Dear Anna,

The three relativistic terms of order $\alpha^2$ shift a hydrogenic level by amounts that depend on $l$ one by one, while their sum depends on $n$ and $j$. This letter derives each shift and then puts numbers on the $n=2$ manifold of hydrogen.

\section*{Premises and conventions}

One electron moves in the field of a point charge $Z$ that is held fixed. There is no external field, no nuclear magnetic moment and no quantized radiation field. I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that $c=1/\alpha$ and energies are in $E_h$. The electron's rest energy is subtracted. The spin is $\mathbf S=\boldsymbol\sigma/2$, and $\mathbf J=\mathbf L+\mathbf S$. All shifts are taken to first order in $\alpha^2$.

\section*{Where the three operators come from}

Take first a smooth, bounded potential $V$ with bounded derivatives. With upper and lower two-component functions $\varphi$ and $\chi$, the Dirac equation reads
\begin{equation}
(V-E)\varphi+c\,\boldsymbol\sigma\cdot\mathbf p\,\chi=0,\qquad
c\,\boldsymbol\sigma\cdot\mathbf p\,\varphi+(V-E-2c^2)\chi=0 .
\label{dirac}
\end{equation}
The second equation gives $\chi$ in terms of $\varphi$. Expanding its denominator in $(E-V)/(2c^2)$ yields
\begin{equation}
\chi=\frac{\alpha}{2}\left[1-\frac{\alpha^2}{4}\,2(E-V)+\dots\right]\boldsymbol\sigma\cdot\mathbf p\,\varphi .
\label{small}
\end{equation}
Insert this into the first equation and use $(\boldsymbol\sigma\cdot\mathbf p)^2=p^2$:
\begin{equation}
\left[\frac{p^2}{2}+V-\frac{\alpha^2}{4}\,\boldsymbol\sigma\cdot\mathbf p\,(E-V)\,\boldsymbol\sigma\cdot\mathbf p\right]\varphi=E\varphi .
\label{elim}
\end{equation}

The function $\varphi$ does not carry the whole norm. By (\ref{small}), the total norm is $\langle\varphi|1+\alpha^2p^2/4|\varphi\rangle$ to order $\alpha^2$. The function $\psi=(1+\alpha^2p^2/8)\varphi$ therefore has unit norm to this order. Put $\varphi=(1-\alpha^2p^2/8)\psi$ into (\ref{elim}) and multiply from the left by the same factor. The right side becomes $E(1-\alpha^2p^2/4)\psi$. Its second term cancels the $E$-dependent term on the left, because $\boldsymbol\sigma\cdot\mathbf p\,E\,\boldsymbol\sigma\cdot\mathbf p=Ep^2$. What remains is $H\psi=E\psi$ with
\begin{equation}
H=\frac{p^2}{2}+V-\frac{\alpha^2}{8}p^4
+\frac{\alpha^2}{4}\left[\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p-\frac12\left(p^2V+Vp^2\right)\right].
\label{hraw}
\end{equation}
The square bracket is $-\frac12[\boldsymbol\sigma\cdot\mathbf p,[\boldsymbol\sigma\cdot\mathbf p,V]]$. The inner commutator is $-i\boldsymbol\sigma\cdot\nabla V$. For the outer one, use $\sigma_a\sigma_b=\delta_{ab}+i\epsilon_{abc}\sigma_c$ and $\mathbf p\times\nabla V=-\nabla V\times\mathbf p$, where the latter holds because a gradient has no curl. This gives
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,V\,\boldsymbol\sigma\cdot\mathbf p-\frac12\left(p^2V+Vp^2\right)
=\frac12\nabla^2V+\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).
\label{comm}
\end{equation}
In a central potential $\nabla V\times\mathbf p=(V'/r)\,\mathbf L$, and $\boldsymbol\sigma=2\mathbf S$.

The Coulomb potential $V=-Z/r$ is unbounded at the origin, so the expansion (\ref{small}) does not cover it there. I take it as a further premise that the operators found above, with this $V$, give the first-order shifts. The sum will be compared below with the Dirac levels of the same point charge. Since $\nabla^2(-Z/r)=4\pi Z\,\delta(\mathbf r)$ and $V'/r=Z/r^3$, the mass-velocity, Darwin and spin-orbit operators are
\begin{equation}
H_{MV}=-\frac{\alpha^2}{8}p^4,\qquad
H_D=\frac{\pi Z\alpha^2}{2}\,\delta(\mathbf r),\qquad
H_{SO}=\frac{Z\alpha^2}{2r^3}\,\mathbf L\cdot\mathbf S .
\label{ops}
\end{equation}

\section*{Which states to use}

The unperturbed level $n$ is degenerate, so first-order theory asks for the matrix of the perturbation within that level. All three operators in (\ref{ops}) commute with $L^2$, $J^2$ and $J_z$. Within one $n$, the numbers $l,j,m_j$ label each state once. In this basis the matrix is diagonal, and each shift is an expectation value. In particular, $2s_{1/2}$ and $2p_{1/2}$ do not mix, because they differ in $l$.

We need the radial moments $\langle r^{-1}\rangle$, $\langle r^{-2}\rangle$ and $\langle r^{-3}\rangle$, and the density at the nucleus.

\section*{The unperturbed radial problem}

Write the radial function as $u(r)/r$ with $\int_0^\infty u^2\,dr=1$. Then
\begin{equation}
u''=W u,\qquad W(r)=\frac{l(l+1)}{r^2}-\frac{2Z}{r}+\kappa^2,\qquad E=-\frac{\kappa^2}{2}.
\label{radial}
\end{equation}
For later use I allow real $l>-1/2$. The regular solution has the form $u=e^{-\kappa r}\sum_k c_k r^{k+l+1}$, and comparing powers of $r$ gives
\begin{equation}
(k+1)(k+2l+2)\,c_{k+1}=2\left[\kappa(k+l+1)-Z\right]c_k .
\label{rec}
\end{equation}
If the series did not stop, $c_{k+1}/c_k$ would approach $2\kappa/k$, and $u$ would grow like $e^{\kappa r}$ up to a power of $r$. A normalizable state thus needs the series to stop at some $k=n_r$, with $n_r=0,1,2,\dots$ This requires
\begin{equation}
\kappa=\frac{Z}{n},\qquad n=n_r+l+1,\qquad E_n=-\frac{Z^2}{2n^2}.
\label{en}
\end{equation}

\section*{The moments}

Let $h=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Zr$, and let $\lambda$ be a parameter in $h$, either $Z$ or $l$, varied at fixed $n_r$. Differentiate $(h-E)u=0$ with respect to $\lambda$, multiply by $u$ and integrate. With $v=\partial u/\partial\lambda$ this gives
\begin{equation}
\frac{\partial E}{\partial\lambda}=\left\langle\frac{\partial h}{\partial\lambda}\right\rangle
-\frac12\left[u v'-u'v\right]_0^\infty .
\label{hf}
\end{equation}
The bracket comes from two integrations by parts. At infinity it vanishes exponentially. Near the origin $u$ goes as $r^{l+1}$ and $v$ at most as $r^{l+1}\ln r$, so the bracket is of order $r^{2l+1}$ and vanishes for $l>-1/2$. This is the Hellmann--Feynman theorem with its boundary term accounted for.

For $\lambda=Z$, the left side is $-Z/n^2$ and $\partial h/\partial Z=-1/r$. For $\lambda=l$, fixed $n_r$ means $\partial n/\partial l=1$, so the left side is $Z^2/n^3$, while $\partial h/\partial l=(l+\frac12)/r^2$. Hence
\begin{equation}
\left\langle\frac1r\right\rangle=\frac{Z}{n^2},\qquad
\left\langle\frac1{r^2}\right\rangle=\frac{Z^2}{n^3(l+\frac12)} .
\label{mom12}
\end{equation}

From here on $l$ is an integer again. Multiply $u''=Wu$ by $u'$ and integrate over all $r$. The left side is $-\frac12u'(0)^2$. On the right, $uu'=\frac12(u^2)'$, and the boundary term $Wu^2$ vanishes at both ends. The result is
\begin{equation}
u'(0)^2=\int_0^\infty W'u^2\,dr
=2Z\left\langle\frac1{r^2}\right\rangle-2l(l+1)\left\langle\frac1{r^3}\right\rangle ,
\label{key}
\end{equation}
where the last term is absent for $l=0$, since $W$ then has no centrifugal part. This one identity serves two purposes.

For $l\ge1$, $u$ starts as $r^{l+1}$ and $u'(0)=0$. Then
\begin{equation}
\left\langle\frac1{r^3}\right\rangle=\frac{Z^3}{n^3\,l(l+\frac12)(l+1)}\qquad(l\ge1).
\label{mom3}
\end{equation}
For $l=0$, (\ref{key}) gives $u'(0)^2=4Z^3/n^3$. The wave function is $\psi=u/(r\sqrt{4\pi})$ times a unit spinor, and $u/r\to u'(0)$ at the origin, so
\begin{equation}
|\psi(0)|^2=\frac{u'(0)^2}{4\pi}=\frac{Z^3}{\pi n^3}\qquad(l=0).
\label{dens}
\end{equation}
For $l\ge1$ the density at the nucleus is zero.

\section*{Mass-velocity shift}

I read $\langle p^4\rangle$ as $\langle p^2\psi|p^2\psi\rangle$. This form needs no derivative beyond the second, so the cusp of an $s$ function causes no difficulty. The unperturbed equation gives $p^2\psi=2(E_n+Z/r)\psi$, which is square integrable. Therefore
\begin{equation}
E_{MV}=-\frac{\alpha^2}{2}\left[E_n^2+2E_nZ\left\langle\frac1r\right\rangle+Z^2\left\langle\frac1{r^2}\right\rangle\right].
\label{mv1}
\end{equation}
The first two terms in the bracket are $Z^4/(4n^4)$ and $-Z^4/n^4$, together $-3Z^4/(4n^4)$. The third is $Z^4/[n^3(l+\frac12)]$. So
\begin{equation}
E_{MV}=-\frac{Z^4\alpha^2}{2n^4}\left[\frac{n}{l+\frac12}-\frac34\right].
\label{mv}
\end{equation}

\section*{Darwin shift}

The delta function picks out the density at the nucleus. With (\ref{dens}),
\begin{equation}
E_D=\frac{\pi Z\alpha^2}{2}|\psi(0)|^2=\frac{Z^4\alpha^2}{2n^3}\,\delta_{l0}.
\label{dar}
\end{equation}

\section*{Spin-orbit shift}

Squaring $\mathbf J=\mathbf L+\mathbf S$ gives
\begin{equation}
\mathbf L\cdot\mathbf S=\frac12\left[j(j+1)-l(l+1)-\frac34\right]
=\begin{cases}\ \ \,l/2, & j=l+\frac12,\\[2pt] -(l+1)/2, & j=l-\frac12 .\end{cases}
\label{ls}
\end{equation}
Multiply by $Z\alpha^2/2$ and by (\ref{mom3}). For $l\ge1$,
\begin{equation}
E_{SO}=\frac{Z^4\alpha^2}{2n^3}\times
\begin{cases}\displaystyle\ \ \,\frac{1}{2(l+\frac12)(l+1)}, & j=l+\frac12,\\[10pt]
\displaystyle-\frac{1}{2l(l+\frac12)}, & j=l-\frac12 .\end{cases}
\label{so}
\end{equation}
For $l=0$ the operator $\mathbf L$ annihilates the state at every $r>0$. The integrand is zero before any integration over $r$, and $E_{SO}=0$.

\section*{The sum}

There are three cases. In each I collect the factor that multiplies $-Z^4\alpha^2/(2n^3)$, leaving aside the common term $-3/(4n)$ from (\ref{mv}).

For $l\ge1$ and $j=l+\frac12$:
\begin{equation}
\frac{1}{l+\frac12}-\frac{1}{2(l+\frac12)(l+1)}=\frac{2l+1}{2(l+\frac12)(l+1)}=\frac1{l+1}=\frac1{j+\frac12}.
\label{case1}
\end{equation}
For $l\ge1$ and $j=l-\frac12$:
\begin{equation}
\frac{1}{l+\frac12}+\frac{1}{2l(l+\frac12)}=\frac{2l+1}{2l(l+\frac12)}=\frac1l=\frac1{j+\frac12}.
\label{case2}
\end{equation}
For $l=0$, where $j=\frac12$, the mass-velocity term gives $2$ and the Darwin term gives $-1$. The sum is $1$, again $1/(j+\frac12)$. All three cases combine into
\begin{equation}
\Delta E_{nj}=E_{MV}+E_D+E_{SO}=-\frac{Z^4\alpha^2}{2n^4}\left[\frac{n}{j+\frac12}-\frac34\right].
\label{sum}
\end{equation}
For $1s$ the parts are $-\frac58Z^4\alpha^2$ and $+\frac12Z^4\alpha^2$, so the shift is $-\frac18Z^4\alpha^2$.

\section*{Comparison with the Dirac levels}

The known bound levels of the Dirac equation for a fixed point charge, with $Z\alpha<1$ and the rest energy subtracted, are
\begin{equation}
E_{nj}=\frac{1}{\alpha^2}\left\{\left[1+\frac{Z^2\alpha^2}{\left(n-k+\sqrt{k^2-Z^2\alpha^2}\right)^2}\right]^{-1/2}-1\right\},\qquad k=j+\frac12 .
\label{dlev}
\end{equation}
To the order needed, the inner bracket in round parentheses is $n-Z^2\alpha^2/(2k)$. The fraction is then $Z^2\alpha^2/n^2+Z^4\alpha^4/(n^3k)$. With $(1+y)^{-1/2}=1-\frac12y+\frac38y^2-\dots$ one finds
\begin{equation}
E_{nj}=-\frac{Z^2}{2n^2}-\frac{Z^4\alpha^2}{2n^3k}+\frac{3Z^4\alpha^2}{8n^4}+O(\alpha^4).
\label{dexp}
\end{equation}
The terms in $\alpha^2$ are those of (\ref{sum}). This confirms the sum for the unbounded Coulomb potential, including the $s$ states.

The Dirac curve for $j=\frac12$ bends away from its first-order line as $Z$ grows, much more than the curve for $j=\frac32$ does. Plotted against $Z$ is the shift $E_{nj}-E_n$ from (\ref{dlev}), divided by $Z^4\alpha^2$, for $n=2$; the horizontal lines are the first-order values from (\ref{sum}). At small $Z$ each curve joins its line.

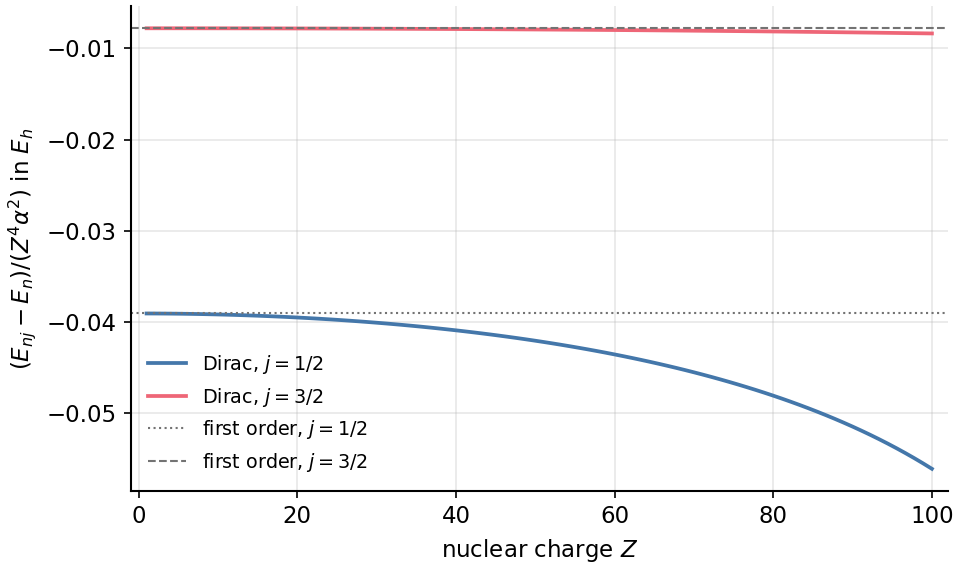

\section*{Numbers for the hydrogen $n=2$ manifold}

Set $Z=1$ and $n=2$ in (\ref{mv}), (\ref{dar}), (\ref{so}) and (\ref{sum}). Multiplying by $E_h/h$ turns each shift into a frequency. In GHz, for the fixed point nucleus of the premises:

\begin{center}
\begin{tabular}{lrrrr}
\hline
level & $E_{MV}/h$ & $E_D/h$ & $E_{SO}/h$ & sum \\
\hline
$2s_{1/2}$ & $-35.59$ & $+21.90$ & $0$ & $-13.69$ \\
$2p_{1/2}$ & $-6.39$ & $0$ & $-7.30$ & $-13.69$ \\
$2p_{3/2}$ & $-6.39$ & $0$ & $+3.65$ & $-2.74$ \\
\hline
\end{tabular}
\end{center}

The levels $2s_{1/2}$ and $2p_{1/2}$ coincide, although their separate contributions differ. The level $2p_{3/2}$ lies above both by
\begin{equation}
\frac{\Delta E_{2,3/2}-\Delta E_{2,1/2}}{h}=\frac{\alpha^2E_h}{32\,h}=10.95\ \mathrm{GHz}.
\label{gap}
\end{equation}

Yours,\\
Martin